\section*{Question}

A classical one-component fluid of smooth elastic spheres fills a volume $V$ in $d\ge 3$ dimensions at temperature $T$ and mean mass density $\rho$. Show that the Green--Kubo integrand $C(t)$ of the shear viscosity has the long-time form
\begin{equation}
C(t)\simeq\frac{k_BT}{d(d+2)}\left[\frac{d^2-2}{(8\pi\nu t)^{d/2}}+\frac{1}{(8\pi\Gamma t)^{d/2}}\right],
\label{result}
\end{equation}
where $\nu=\eta/\rho$ and a sound amplitude of wavenumber $k$ decays as $e^{-\Gamma k^2t}$. Deduce the low-frequency form of $\eta(\omega)$ for $d=3$, and evaluate both results for a moderately dense hard-sphere gas.

\section*{Premises and conventions}

Fourier components are $\mathbf u(\mathbf k)=\int \mathbf u(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d\mathbf r$, with $\mathbf n=\mathbf k/k$. The limit $V\to\infty$ is taken before $t\to\infty$.

\textbf{P1. Green--Kubo relation.} With $J$ the volume integral of the $xy$ component of the momentum flux,
\begin{equation}
\eta(\omega)=\int_0^\infty C(t)\,e^{i\omega t}\,dt,\qquad C(t)=\frac{\langle J(t)J(0)\rangle}{Vk_BT}.
\label{gk}
\end{equation}
For hard spheres $C$ includes an impulse at $t=0$ from the collisional momentum transfer. It adds a constant to $\eta(\omega)$ and cancels from $\eta(\omega)-\eta(0)$. The rest of $C$ is integrable over any finite time interval.

\textbf{P2. Local equilibrium.} The leading long-time part of $C$ is carried by the long-wavelength conserved fields. Their momentum flux is that of a fluid in local equilibrium, $\rho u_xu_y+p\,\delta_{xy}$, taken to second order in the fluctuations. Since $\delta_{xy}=0$, Parseval's theorem gives
\begin{equation}
J_h=\rho\int u_xu_y\,d\mathbf r=\frac{\rho}{V}\sum_{k<k_c}u_x(\mathbf k)\,u_y(-\mathbf k),
\label{J}
\end{equation}
where $k_c$ is a fixed small cutoff.

\textbf{P3. Linear Gaussian fluctuations.} The fields form a stationary Gaussian process. Their two-time correlations obey the linearised Navier--Stokes--Fourier equations with finite, constant transport coefficients. Equipartition fixes the equal-time values,
\begin{equation}
\langle u_i(\mathbf k)u_j(-\mathbf k)\rangle=\frac{Vk_BT}{\rho}\,\delta_{ij}.
\label{equi}
\end{equation}

\section*{Step 1: decay of the velocity modes}

By isotropy the velocity correlation splits into a transverse and a longitudinal part:
\begin{equation}
\langle u_i(\mathbf k,t)u_j(-\mathbf k,0)\rangle=\frac{Vk_BT}{\rho}G_{ij},\qquad
G_{ij}=(\delta_{ij}-n_in_j)\,\mathcal T+n_in_j\,\mathcal L .
\label{G}
\end{equation}
A transverse component obeys $\partial_tu=-\nu k^2u$, so that $\mathcal T=e^{-\nu k^2t}$.

For the longitudinal component $u$, let $s$ be the entropy per mass, $\lambda$ the thermal conductivity, $\zeta$ the bulk viscosity, $c$ the adiabatic sound speed, and $c_v,c_p$ the heat capacities per mass. The linearised equations are
\begin{equation}
\partial_t\delta\rho=-i\rho ku,\qquad
\partial_tu=-\frac{ik}{\rho}\delta p-\nu_lk^2u,\qquad
\rho T\,\partial_t\delta s=-\lambda k^2\delta T,
\label{lin}
\end{equation}
with $\nu_l=[2(1-1/d)\eta+\zeta]/\rho$. Thermodynamics supplies
\begin{equation}
\delta p=c^2\delta\rho+\left(\frac{\partial p}{\partial s}\right)_{\!\rho}\delta s,\qquad
\delta T=\left(\frac{\partial T}{\partial p}\right)_{\!s}\delta p+\frac{T}{c_p}\delta s .
\end{equation}
Set $w=\delta p/(\rho c)$. Eliminating $\delta\rho$ and $\delta T$ gives
\begin{equation}
\partial_t\begin{pmatrix}w\\u\\\delta s\end{pmatrix}=
\begin{pmatrix}-\kappa k^2&-ick&-bk^2\\-ick&-\nu_lk^2&0\\-b'k^2&0&-D_Tk^2\end{pmatrix}
\begin{pmatrix}w\\u\\\delta s\end{pmatrix},
\label{M}
\end{equation}
where $D_T=\lambda/(\rho c_p)$, and $b,b'$ do not depend on $k$. The coefficient $\kappa$ follows from the chain rule $(\partial T/\partial s)_\rho=(\partial T/\partial s)_p+(\partial T/\partial p)_s(\partial p/\partial s)_\rho$:
\begin{equation}
\kappa=\frac{\lambda}{\rho T}\left(\frac{\partial p}{\partial s}\right)_{\!\rho}\left(\frac{\partial T}{\partial p}\right)_{\!s}
=\frac{\lambda}{\rho}\left(\frac1{c_v}-\frac1{c_p}\right).
\end{equation}
Insert the trial eigenvalue $z=ick-\Gamma k^2$ into the characteristic determinant of (\ref{M}). The terms of order $k^3$ cancel, and the term of order $k^4$ is $c^2(2\Gamma-\kappa-\nu_l)k^4$. It vanishes for
\begin{equation}
\Gamma=\tfrac12(\nu_l+\kappa).
\label{Gamma}
\end{equation}
The complex conjugate eigenvalue has the same damping.

To leading order in $k$ the sound eigenvectors are $w\pm u$, with time factors $e^{\mp ickt-\Gamma k^2t}$. Hence
\begin{equation}
u(t)=e^{-\Gamma k^2t}\left[u(0)\cos ckt-i\,w(0)\sin ckt\right].
\end{equation}
Pressure is even and velocity odd under time reversal, so their equal-time correlation is zero. Multiplication by $u(0)^*$ and averaging therefore give
\begin{equation}
\mathcal L=e^{-\Gamma k^2t}\cos ckt .
\label{L}
\end{equation}
The corrections to the eigenvectors are of relative order $k$, and those to the eigenvalues of order $k^3$. Step 3 shows that they do not enter the leading tail.

\section*{Step 2: factorisation of the stress correlation}

Inserting (\ref{J}) into (\ref{gk}) gives
\begin{equation}
C(t)\simeq\frac{\rho^2}{V^3k_BT}\sum_{\mathbf k,\mathbf q}\langle u_x(\mathbf k,t)u_y(-\mathbf k,t)\,u_x(\mathbf q,0)u_y(-\mathbf q,0)\rangle .
\end{equation}
For Gaussian fields Isserlis' theorem writes the average as a sum over three pairings.

\begin{itemize}
\item The equal-time pairing contains $\langle u_x(\mathbf k)u_y(-\mathbf k)\rangle$, which is zero by (\ref{equi}).
\item Pairing $x$ with $x$ and $y$ with $y$ requires $\mathbf q=-\mathbf k$ by translation invariance. It gives $(Vk_BT/\rho)^2G_{xx}G_{yy}$.
\item Pairing $x$ with $y$ and $y$ with $x$ requires $\mathbf q=\mathbf k$. It gives $(Vk_BT/\rho)^2G_{xy}^2$.
\end{itemize}

Here $G_{ij}(-\mathbf k)=G_{ij}(\mathbf k)$ was used. The prefactors combine to $k_BT/V$. The single term $\mathbf k=0$ contributes an amount of order $1/V$ and drops out as $V\to\infty$. Replacing $V^{-1}\sum_{\mathbf k}$ by an integral yields
\begin{equation}
C(t)\simeq k_BT\int_{k<k_c}\frac{d^dk}{(2\pi)^d}\left[G_{xx}G_{yy}+G_{xy}^2\right].
\label{mc}
\end{equation}

\textbf{Angular average.} Write $\overline{\cdots}$ for the average over directions of $\mathbf n$. From $\sum_in_i^2=1$ and isotropy, $\overline{n_x^2}=1/d$. The fourth-rank average must have the form
\begin{equation}
\overline{n_in_jn_kn_l}=B(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).
\end{equation}
Contracting $i$ with $j$ and $k$ with $l$ gives $1=B(d^2+2d)$. Therefore $\overline{n_x^2n_y^2}=B=1/[d(d+2)]$.

Substituting (\ref{G}) into the bracket of (\ref{mc}), the coefficients are as follows.
\begin{align}
\mathcal T^2:&\quad \overline{(1-n_x^2)(1-n_y^2)+n_x^2n_y^2}=1-\frac2d+\frac{2}{d(d+2)}=\frac{d^2-2}{d(d+2)},\\
\mathcal T\mathcal L:&\quad \overline{n_x^2+n_y^2-4n_x^2n_y^2}=\frac2d-\frac4{d(d+2)}=\frac{2}{d+2},\\
\mathcal L^2:&\quad \overline{2n_x^2n_y^2}=\frac{2}{d(d+2)} .
\end{align}
Their sum is 1. This agrees with $t=0$, where $G_{ij}=\delta_{ij}$ and the bracket equals 1.

\section*{Step 3: the long-time limit}

Substitute $\mathbf k=\mathbf q/\sqrt t$. The measure gives a factor $t^{-d/2}$, and the cutoff in $q$, equal to $k_c\sqrt t$, tends to infinity. The eigenvector corrections become of order $q/\sqrt t$. The eigenvalue corrections, multiplied by $t$, become of order $k^3t=q^3/\sqrt t$. Both vanish at fixed $q$. For $k_c$ small enough every damping rate exceeds half its leading value, so the integrands are bounded by integrable Gaussians times powers of $q$. Dominated convergence then permits the limit to be taken under the integral.

The product $\mathcal T\mathcal L$ contains the factor $\cos(cq\sqrt t)$. The square of (\ref{L}) is
\begin{equation}
\mathcal L^2=\tfrac12e^{-2\Gamma q^2}\left[1+\cos(2cq\sqrt t)\right].
\end{equation}
By the Riemann--Lebesgue lemma the integrals over $q$ containing these cosines tend to zero as $t\to\infty$. What remains is $\mathcal T^2$ and the non-oscillating half of $\mathcal L^2$. This half comes from pairs of sound modes whose phases cancel.

Each Cartesian component contributes the same Gaussian factor, so for $a=\nu$ or $a=\Gamma$
\begin{equation}
\int\frac{d^dk}{(2\pi)^d}\,e^{-2ak^2t}=\left[\frac1{2\pi}\sqrt{\frac{\pi}{2at}}\right]^d=\frac1{(8\pi at)^{d/2}} .
\end{equation}
The shear pairs enter with weight $(d^2-2)/[d(d+2)]$. The sound pairs enter with weight $\tfrac12\cdot2/[d(d+2)]=1/[d(d+2)]$. Multiplication by $k_BT$ gives (\ref{result}).

\section*{Step 4: low-frequency viscosity in three dimensions}

For $d=3$ the result reads $C(t)\simeq A\,t^{-3/2}$ with
\begin{equation}
A=\frac{k_BT}{15}\left[\frac{7}{(8\pi\nu)^{3/2}}+\frac1{(8\pi\Gamma)^{3/2}}\right].
\label{A}
\end{equation}
This tail is integrable at large times, so $\eta(0)$ is finite. Let $\omega>0$ and consider
\begin{equation}
\eta(\omega)-\eta(0)=\int_0^\infty C(t)\,(e^{i\omega t}-1)\,dt .
\end{equation}

\textbf{The tail determines the leading term.} Given $\epsilon>0$, choose $t_0$ such that $|C-At^{-3/2}|\le\epsilon\,t^{-3/2}$ for $t>t_0$. Use $|e^{i\omega t}-1|\le\min(\omega t,2)$. Replacing $C$ by $At^{-3/2}$ changes the integral over $t<t_0$ by an amount of order $\omega$. It changes the integral over $t>t_0$ by at most
\begin{equation}
\epsilon\int_0^\infty t^{-3/2}\min(\omega t,2)\,dt=4\sqrt2\,\epsilon\sqrt\omega .
\end{equation}
Since $\epsilon$ is arbitrary, the total error is smaller than any fixed multiple of $\sqrt\omega$ as $\omega\to0$.

\textbf{The integral.} For $\mathrm{Re}\,s>0$, integration by parts gives
\begin{equation}
\int_0^\infty t^{-3/2}(e^{-st}-1)\,dt=-2s\int_0^\infty t^{-1/2}e^{-st}\,dt=-2\sqrt{\pi s} .
\end{equation}
The boundary terms vanish at both ends. The left side is continuous up to the imaginary axis, because its integrand is bounded there by $t^{-3/2}\min(|s|t,2)$. Setting $s=-i\omega$ with $\sqrt{-i}=(1-i)/\sqrt2$ gives
\begin{equation}
\eta(\omega)-\eta(0)\simeq-2A\sqrt{-i\pi\omega}=-(1-i)\,A\sqrt{2\pi\omega}.
\label{omega}
\end{equation}
The real part of the viscosity thus falls below $\eta(0)$ in proportion to $\sqrt\omega$. With the convention $e^{i\omega t}$ of (\ref{gk}), the imaginary part rises by the same amount.

\section*{Step 5: numerical illustration}

Take a model hard-sphere gas at 300 K with packing fraction $\varphi=$ 0.2, an assumed particle mass of 30 amu and an assumed diameter $\sigma=$ 0.4 nm. Two closures are adopted as premises of the model: the Carnahan--Starling equation of state and the Enskog transport coefficients in the first Sonine approximation.

\textbf{Thermodynamics.} The pressure is $p=nk_BTZ$, with
\begin{equation}
Z=\frac{1+\varphi+\varphi^2-\varphi^3}{(1-\varphi)^3},\qquad n=\frac{6\varphi}{\pi\sigma^3},\qquad Z_1=\frac{d(\varphi Z)}{d\varphi}.
\end{equation}
Since hard spheres have kinetic energy alone, $c_v=3k_B/(2m)$. The identities $c_p-c_v=T(\partial p/\partial T)_\rho^2/[\rho^2(\partial p/\partial\rho)_T]$ and $c^2=(c_p/c_v)(\partial p/\partial\rho)_T$ become
\begin{equation}
c_p=c_v+\frac{k_B}{m}\frac{Z^2}{Z_1},\qquad c^2=\frac{c_p}{c_v}\frac{k_BT}{m}Z_1 .
\end{equation}

\textbf{Transport coefficients.} With $y=Z-1$, contact value $g=y/(4\varphi)$ and dilute-gas viscosity $\eta_0=\frac{5}{16\sigma^2}\sqrt{mk_BT/\pi}$, the Enskog expressions are
\begin{align}
\zeta&=\frac{16}{5\pi}\frac{y^2}{g}\,\eta_0,\qquad
\eta=\frac{\eta_0}{g}\left(1+\tfrac25y\right)^2+\tfrac35\zeta,\\
\lambda&=\frac{15k_B}{4m}\frac{\eta_0}{g}\left(1+\tfrac35y\right)^2+\frac{3k_B}{2m}\zeta .
\end{align}
With $\rho=mn$ and (\ref{Gamma}) at $d=3$, the model values are:

\begin{itemize}
\item shear viscosity $\eta$: 32.9 $\mu$Pa\,s;
\item kinematic viscosity $\nu$: 0.111 nm$^2$/ps;
\item sound damping coefficient $\Gamma$: 0.176 nm$^2$/ps;
\item sound speed $c$: 844 m/s.
\end{itemize}

\textbf{Stress correlation.} Equation (\ref{A}) gives $A=$ 447 kPa\,ps$^{3/2}$, of which the shear pairs supply 93.4 per cent. At $t=$ 20 ps the tail is
\[
C(t)\simeq A\,t^{-3/2}=\text{5.00 kPa}.
\]
Evaluating the integral (\ref{mc}) numerically at this time, with the leading-order modes, all oscillating terms and $k_c\to\infty$, reproduces this value to within one part in a thousand.

The mode-coupling integral first dips further below the tail and then approaches it from below, as the oscillating terms die out. The figure shows the ratio of the integral (\ref{mc}), with leading-order modes and $k_c\to\infty$, to $A\,t^{-3/2}$ as a function of time. The model gas is held at 300 K and $\varphi=$ 0.2, with particle mass 30 amu and diameter 0.4 nm.

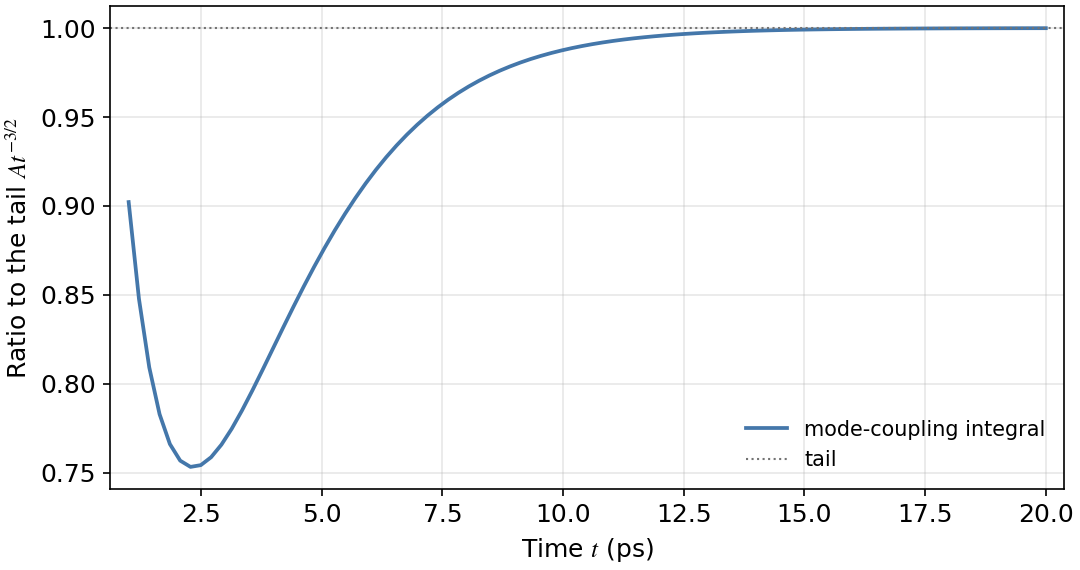

\textbf{Frequency dependence.} At angular frequency $\omega=$ 5 ns$^{-1}$, the leading term (\ref{omega}) lowers the real part of the viscosity by
\[
A\sqrt{2\pi\omega}=\text{0.0792 $\mu$Pa\,s},
\]
which is 0.241 per cent of the Enskog viscosity of the model.